# Why do δ and m drop out of the Eyring equation, and when is the prefactor really $k_BT/h$?

## Question

The derivation of the Eyring equation puts the activated complexes in a box of length $\delta$ along the reaction coordinate and gives them a mass $m$. Both then disappear, and Planck's constant is left in what looks like a classical rate. Which dimensionless groups control the result, what happens when each is small or large, and where are the crossovers?

My test case is the gauche → anti isomerisation at 300 K of a model process-gas molecule with a butane-like four-atom backbone.

## Answer

For the model torsion below, the rate is the well frequency times a function of two numbers: the barrier and the vibrational quantum, each divided by $k_BT$. When the second number is small, $h$ cancels. When it is large, the prefactor approaches $k_BT/h$, provided the well is harmonic, the crossing is treated classically and the barrier is measured from the zero-point level. In this model, however, the tunnelling factor does not stay near one as that limit is approached.

### 1. The cancellation

Write $\beta=1/k_BT$ and place a dividing surface at the barrier top, $s=0$, of the reaction coordinate $s$. The premises are:

1. The reactants form an ideal gas in thermal equilibrium, and complexes moving forward through the surface have the population they would have in full equilibrium (quasi-equilibrium).
2. Near the surface, $s$ separates from the other coordinates and moves classically with a constant mass $m$.
3. Each forward crossing is a reaction, with no recrossing.

Partition functions $Q$ are per unit volume, and $Q^\ddagger$ lacks the reaction coordinate. Each is measured from its own lowest level, which for a classical mode is the potential minimum. $E_0$ is the lowest level of the complex minus that of the reactants.

Treat a slab of width $\delta$ around the surface as flat. Motion along $s$ then contributes

$$q_\delta=\frac{\delta}{h}\int_{-\infty}^{\infty}e^{-\beta p^2/2m}\,dp=\frac{\delta\sqrt{2\pi mk_BT}}{h}.$$

For reactant number densities $n_i$, the equilibrium density of complexes in the slab is

$$n^\ddagger=\frac{q_\delta Q^\ddagger}{\prod_iQ_i}\,e^{-\beta E_0}\prod_i n_i .$$

The forward speed averaged over all complexes, with backward movers counted as zero, is

$$\bar v_+=\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty v\,e^{-\beta mv^2/2}\,dv=\sqrt{\frac{k_BT}{2\pi m}}.$$

The rate per unit volume is $n^\ddagger\bar v_+/\delta\equiv k\prod_i n_i$. Since $q_\delta\bar v_+/\delta=k_BT/h$,

$$\boxed{k=\frac{k_BT}{h}\,\frac{Q^\ddagger}{\prod_iQ_i}\,e^{-E_0/k_BT}}\tag{1}$$

A wider slab holds more complexes, and each takes proportionally longer to cross. A larger mass gives more states, as $m^{1/2}$, and a lower speed, as $m^{-1/2}$.

### 2. The model and its dimensionless groups

Each $Q$ has the dimension of inverse volume, so for $r$ reactants $k$ has the dimension volume$^{r-1}$/time. An isomerisation has $r=1$, and $k$ is a frequency. Each classical degree of freedom brings a factor $1/h$ to its partition function, and $Q^\ddagger$ has one fewer than the reactants together. Thus $h$ cancels from (1) when all modes are classical.

Take the dihedral angle $\phi$ as reaction coordinate, so that $m$ is a moment of inertia and $\delta$ an angle. The model potential is

$$V(\phi)=V_0\sin^2(3\phi/2),$$

with the anti well at $\phi=0$ and the gauche wells at $\pm2\pi/3$. The reactant occupies $\pi/3<\phi<\pi$, and the dividing surface is $\phi=\pi/3$. Crossings at $\phi=\pi$ lead to the other gauche well and are not counted. Pooling the two gauche wells doubles both partition functions and leaves $k$ unchanged.

Translation, overall rotation and the other vibrations are taken to be the same in the well and at the top, so they cancel; section 7 relaxes this for two vibrations. The curvature $V''$ is $+9V_0/2$ in the well and $-9V_0/2$ at the top, so one frequency describes both:

$$\omega=3\sqrt{V_0/2m}.$$

The four quantities $V_0$, $m$, $k_BT$ and $\hbar$ involve two independent dimensions, energy and time. They therefore form two groups:

$$k=\frac{\omega}{2\pi}\,f(b,x),\qquad b=\frac{V_0}{k_BT},\qquad x=\frac{\hbar\omega}{k_BT}.$$

I assume $V_0=$ 120 meV and $m=$ 10 amu Å², so all numbers below belong to the model. They give $\hbar\omega=$ 15.0 meV and, at 300 K, $b=$ 4.64 and $x=$ 0.581. The reference rate for the comparisons is

$$k_0=\frac{\omega}{2\pi}\,e^{-b},$$

which is 3.50 × 10¹⁰ s⁻¹.

### 3. The slab width

The width is absent from (1), but it decides whether the slab is flat. For a parabolic top, $V=V_0-\tfrac12m\omega^2s^2$, the slab population exceeds the flat value by the factor

$$G(u)=\int_0^1e^{u^2t^2}\,dt,\qquad u^2=\frac{m\omega^2\delta^2}{8k_BT},$$

where $t=2s/\delta$. Expanding the exponential for small $u$, and expanding about the end point $t=1$ for large $u$, gives

$$G\simeq1+\frac{u^2}{3}\quad(u\ll1),\qquad G\simeq\frac{e^{u^2}}{2u^2}\left(1+\frac{1}{2u^2}\right)\quad(u\gg1).$$

The crossover $u=1$ lies at $\delta=4/(3\sqrt b)$, here 0.619 rad, where $G=$ 1.46. The flux depends on the density at $s=0$, which the flat count gives for any $\delta$. Multiplying the population of a curved slab by $\bar v_+/\delta$ would overcount the flux by $G$, so (1) is the limit $\delta\to0$ of that procedure.

Eliminating $\delta$ between $q_\delta$ and $u$ gives

$$q_\delta=\frac{2u}{\sqrt\pi\,x}.$$

A slab that is both flat ($u\ll1$) and wide enough to hold many states ($q_\delta\gg1$) therefore requires $x\ll1$. In the model, $q_\delta=$ 1.94 at $u=1$.

### 4. The barrier height

Treat the torsion classically, so that $E_0=V_0$. With $\theta=3\phi-2\pi$, the partition function of the gauche well is

$$Q_R=\frac{\sqrt{2\pi mk_BT}}{h}\,\frac{2\pi}{3}\,J(b),$$

$$J(b)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{-b\sin^2(\theta/2)}\,d\theta=e^{-b/2}I_0(b/2),$$

where $I_0$ is the modified Bessel function. With the common factors removed, $Q^\ddagger=1$, and (1) becomes

$$k_{\rm cl}=k_{\rm free}\,\frac{e^{-b}}{J(b)},\qquad k_{\rm free}=\frac{3}{2\pi}\sqrt{\frac{k_BT}{2\pi m}}.\tag{2}$$

Planck's constant has gone, and the mass has returned through $Q_R$: at fixed $b$ and $T$, $k_{\rm cl}\propto m^{-1/2}$.

**Low barrier.** The averages of $\sin^2(\theta/2)$ and $\sin^4(\theta/2)$ are $1/2$ and $3/8$, so $J\simeq1-b/2+3b^2/16$ and

$$k_{\rm cl}\simeq k_{\rm free}\left(1-\frac b2\right).$$

The limit $k_{\rm free}$ is $\bar v_+$ divided by the well width $2\pi/3$: the whole well acts as the slab.

**High barrier.** Use $\sin^2(\theta/2)\simeq\theta^2/4-\theta^4/48$. The Gaussian weight has $\langle\theta^4\rangle=12/b^2$, so $J\simeq(\pi b)^{-1/2}(1+1/4b)$. Because $k_{\rm free}\sqrt{\pi b}=\omega/2\pi$,

$$k_{\rm cl}\simeq k_0\left(1-\frac{1}{4b}\right).$$

The correction is negative because the well is wider than its parabola and holds more reactant.

**Crossover.** The two limiting prefactors, $k_{\rm free}$ and $\omega/2\pi$, are equal at $b=1/\pi$. The model lies on the high-barrier side. Equation (2) gives $k_{\rm cl}=$ 3.25 × 10¹⁰ s⁻¹, or 0.928 times $k_0$, while the leading correction gives the factor 0.946.

**Activation energy.** Define $E_a=k_BT^2\,d\ln k/dT$. The mean potential energy in the well is $\langle V\rangle=-V_0\,d\ln J/db$, so (2) gives $E_a=V_0+\tfrac12k_BT-\langle V\rangle$. The two expansions of $J$ yield

$$E_a\simeq\frac{k_BT}{2}+V_0\left(\frac12+\frac b8\right)\quad(b\ll1),\qquad E_a\simeq V_0\left(1-\frac1{4b^2}\right)\quad(b\gg1).$$

The unexpanded value for the model is 118 meV.

### 5. The vibrational quantum

Now replace the well by its parabola and quantise it. Then $Q_R=\sum_{n\ge0}e^{-nx}=1/(1-e^{-x})$ and $E_0=V_0-\hbar\omega/2$, so

$$k_{\rm h}=\underbrace{\frac{k_BT}{h}\left(1-e^{-x}\right)}_{A}\,e^{-\beta E_0}=k_0\,\frac{\sinh(x/2)}{x/2}.\tag{3}$$

**Small $x$.** The prefactor is $A\simeq(\omega/2\pi)(1-x/2)$. Its linear term cancels against the zero-point factor $e^{x/2}$ in $e^{-\beta E_0}$, leaving

$$k_{\rm h}\simeq k_0\left(1+\frac{x^2}{24}\right).$$

**Large $x$.** The reactant is confined to its ground level, and $A$ approaches $k_BT/h$ with the relative correction $-e^{-x}$.

**Crossover.** The limiting prefactors $\omega/2\pi$ and $k_BT/h$ are equal at $x=1$. For the model they are 3.63 × 10¹² s⁻¹ and 6.25 × 10¹² s⁻¹, and $A=$ 2.76 × 10¹² s⁻¹ lies below both.

**Mass scaling.** At fixed $T$ and $V_0$, equation (3) is proportional to $\sinh(x/2)$ with $x\propto m^{-1/2}$. Hence

$$\frac{d\ln k_{\rm h}}{d\ln m}=-\frac x4\coth\frac x2 .$$

This is $-\tfrac12(1+x^2/12)$ for a heavy rotor and tends to $-x/4$ for a light one. The model has the exponent −0.514, and at 300 K it would reach $x=1$ at $m=$ 3.38 amu Å².

### 6. Quantum motion at the top

Equation (3) quantises the well but keeps the classical crossing of premise 2. To relax that premise, take a parabolic barrier extending over all $s$. Its transmission probability at energy $\epsilon$ relative to the top is given by Kemble's formula,

$$P(\epsilon)=\frac1{1+e^{-2\pi\epsilon/\hbar\omega}}.$$

A classical step gives $\beta\int_0^\infty e^{-\beta\epsilon}d\epsilon=1$, so the flux is multiplied by $\kappa=\beta\int_{-\infty}^\infty Pe^{-\beta\epsilon}d\epsilon$. Substituting $w=e^{-2\pi\epsilon/\hbar\omega}$ and $a=x/2\pi$,

$$\kappa=a\int_0^\infty\frac{w^{a-1}}{1+w}\,dw=\frac{x/2}{\sin(x/2)},\qquad 0<x<2\pi .$$

**Small $x$.** Here $\kappa\simeq1+x^2/24$. In this model the classical crossing thus omits a term as large as the one that (3) keeps, and together they give

$$\kappa k_{\rm h}\simeq k_0\left(1+\frac{x^2}{12}\right).$$

**Approach to $x=2\pi$.** The factor grows as $\kappa\simeq2\pi/(2\pi-x)$. For $\epsilon\to-\infty$ the integrand behaves as $\exp[(2\pi/x-1)\beta\epsilon]$, so the divergence comes from energies far below the top. The parabolic barrier therefore gives a finite rate for $T>T_c=\hbar\omega/2\pi k_B$, and none below.

The prefactor $A$ joins the line $k_BT/h$ only well below the crossover $x=1$ at 174 K, and there $\kappa A$ has already left $A$ and turns upward on cooling towards $T_c=$ 27.7 K. Both multiply $e^{-\beta E_0}$ and are plotted against temperature for $V_0=$ 120 meV and $m=$ 10 amu Å². At high temperature they merge and level off towards $\omega/2\pi$, which contains no $h$.

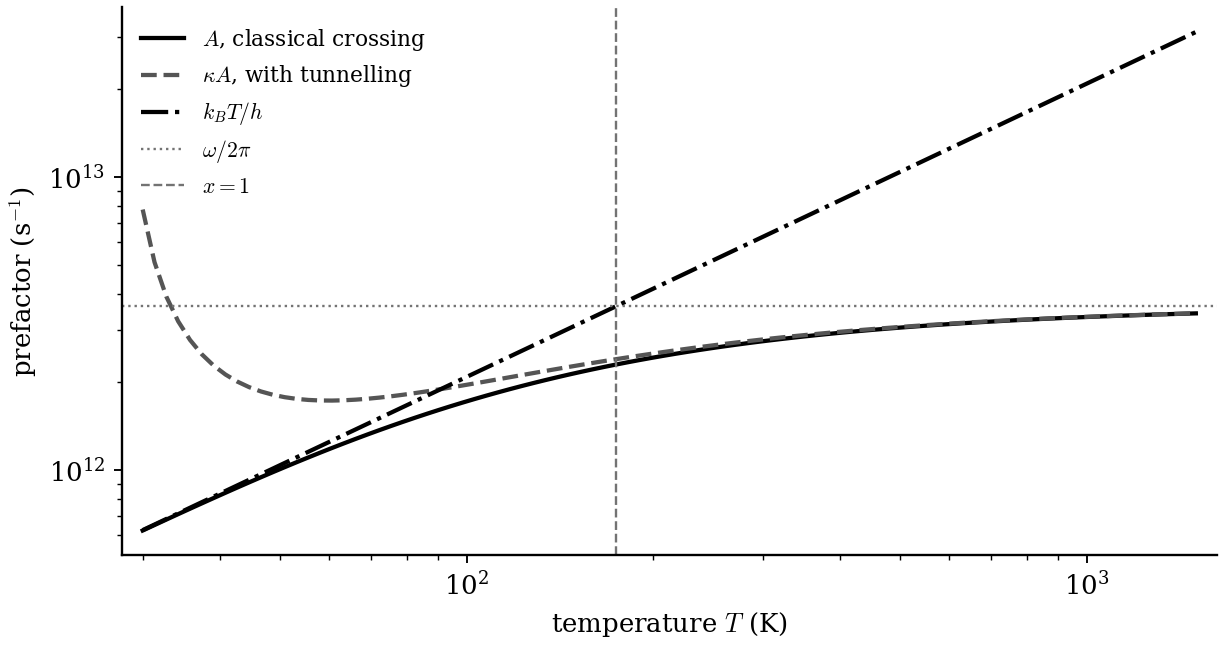

Because well and barrier share one frequency here, $A$ cannot approach $k_BT/h$ while $\kappa$ stays near one. At $x=3$, $A$ has reached 0.950 of $k_BT/h$, and $\kappa$ is already 1.50.

### 7. The other vibrations

Let a separable harmonic mode have frequency $\Omega$ in the well and $\Omega^\ddagger$ at the top, with $z=\beta\hbar\Omega$ and $z^\ddagger=\beta\hbar\Omega^\ddagger$. Its partition functions and its share of $E_0$ together multiply $k$ by

$$S=\frac{\sinh(z/2)}{\sinh(z^\ddagger/2)}.$$

Expanding the hyperbolic sines gives

$$S\simeq\frac{\Omega}{\Omega^\ddagger}\left(1+\frac{z^2-z^{\ddagger2}}{24}\right)\qquad(z,z^\ddagger\ll1),$$

$$S\simeq e^{(z-z^\ddagger)/2}\left(1-e^{-z}+e^{-z^\ddagger}\right)\qquad(z,z^\ddagger\gg1).$$

To leading order, a soft mode changes the prefactor by a temperature-independent ratio, and a stiff mode changes the barrier by its zero-point shift. For a small shift $\Delta\Omega=\Omega^\ddagger-\Omega$,

$$\ln S\simeq-\frac z2\coth\frac z2\;\frac{\Delta\Omega}{\Omega}.$$

The coefficient $(z/2)\coth(z/2)$ has the asymptotes $1$ and $z/2$, which cross at $z=2$.

I assume one mode on each side of this crossover:

| Mode | $\hbar\Omega$ (meV) | $\hbar\Omega^\ddagger$ (meV) | $z$ | $S$ | Leading term |
|---|---|---|---|---|---|
| soft | 20 | 22 | 0.774 | 0.9044 | 0.9091 |
| stiff | 150 | 146 | 5.80 | 1.081 | 1.080 |

### 8. Temperature crossovers and the rate

Changing the temperature moves $b$ and $x$ together at a fixed ratio $b/x=$ 7.99. For the torsion alone:

| $T$ (K) | $b$ | $x$ | $k_0$ (s⁻¹) | $k_{\rm cl}/k_0$ | $k_{\rm h}/k_0$ | $\kappa$ |
|---|---|---|---|---|---|---|
| 100 | 13.9 | 1.74 | 3.25 × 10⁶ | 0.981 | 1.132 | 1.139 |
| 300 | 4.64 | 0.581 | 3.50 × 10¹⁰ | 0.928 | 1.014 | 1.014 |
| 1000 | 1.39 | 0.174 | 9.03 × 10¹¹ | 0.853 | 1.001 | 1.001 |

The crossovers, in ascending order, are:

- $x=2\pi$ at 27.7 K, where the parabolic tunnelling factor diverges.
- $x=1$ at 174 K, where the two limiting prefactors of (3) meet.
- $bx^2=3$ at 242 K, where the leading quantum term $+x^2/12$ and the leading anharmonic term $-1/4b$ are equal in size.
- $b=1/\pi$ at 4370 K, where the two limiting prefactors of (2) meet.

At 300 K the model lies between the last two, so its anharmonic correction outweighs its quantum correction.

Finally, evaluate (1) with the quantised harmonic well and both extra modes, under the three premises of section 1. The threshold is $E_0=$ 111.5 meV and the ratio of partition functions is $Q^\ddagger/Q_R=$ 0.415. The gauche → anti rate constant of the model is then $k=k_{\rm h}S_{\rm soft}S_{\rm stiff}=$ 3.47 × 10¹⁰ s⁻¹, which corresponds to a time $1/k=$ 28.8 ps.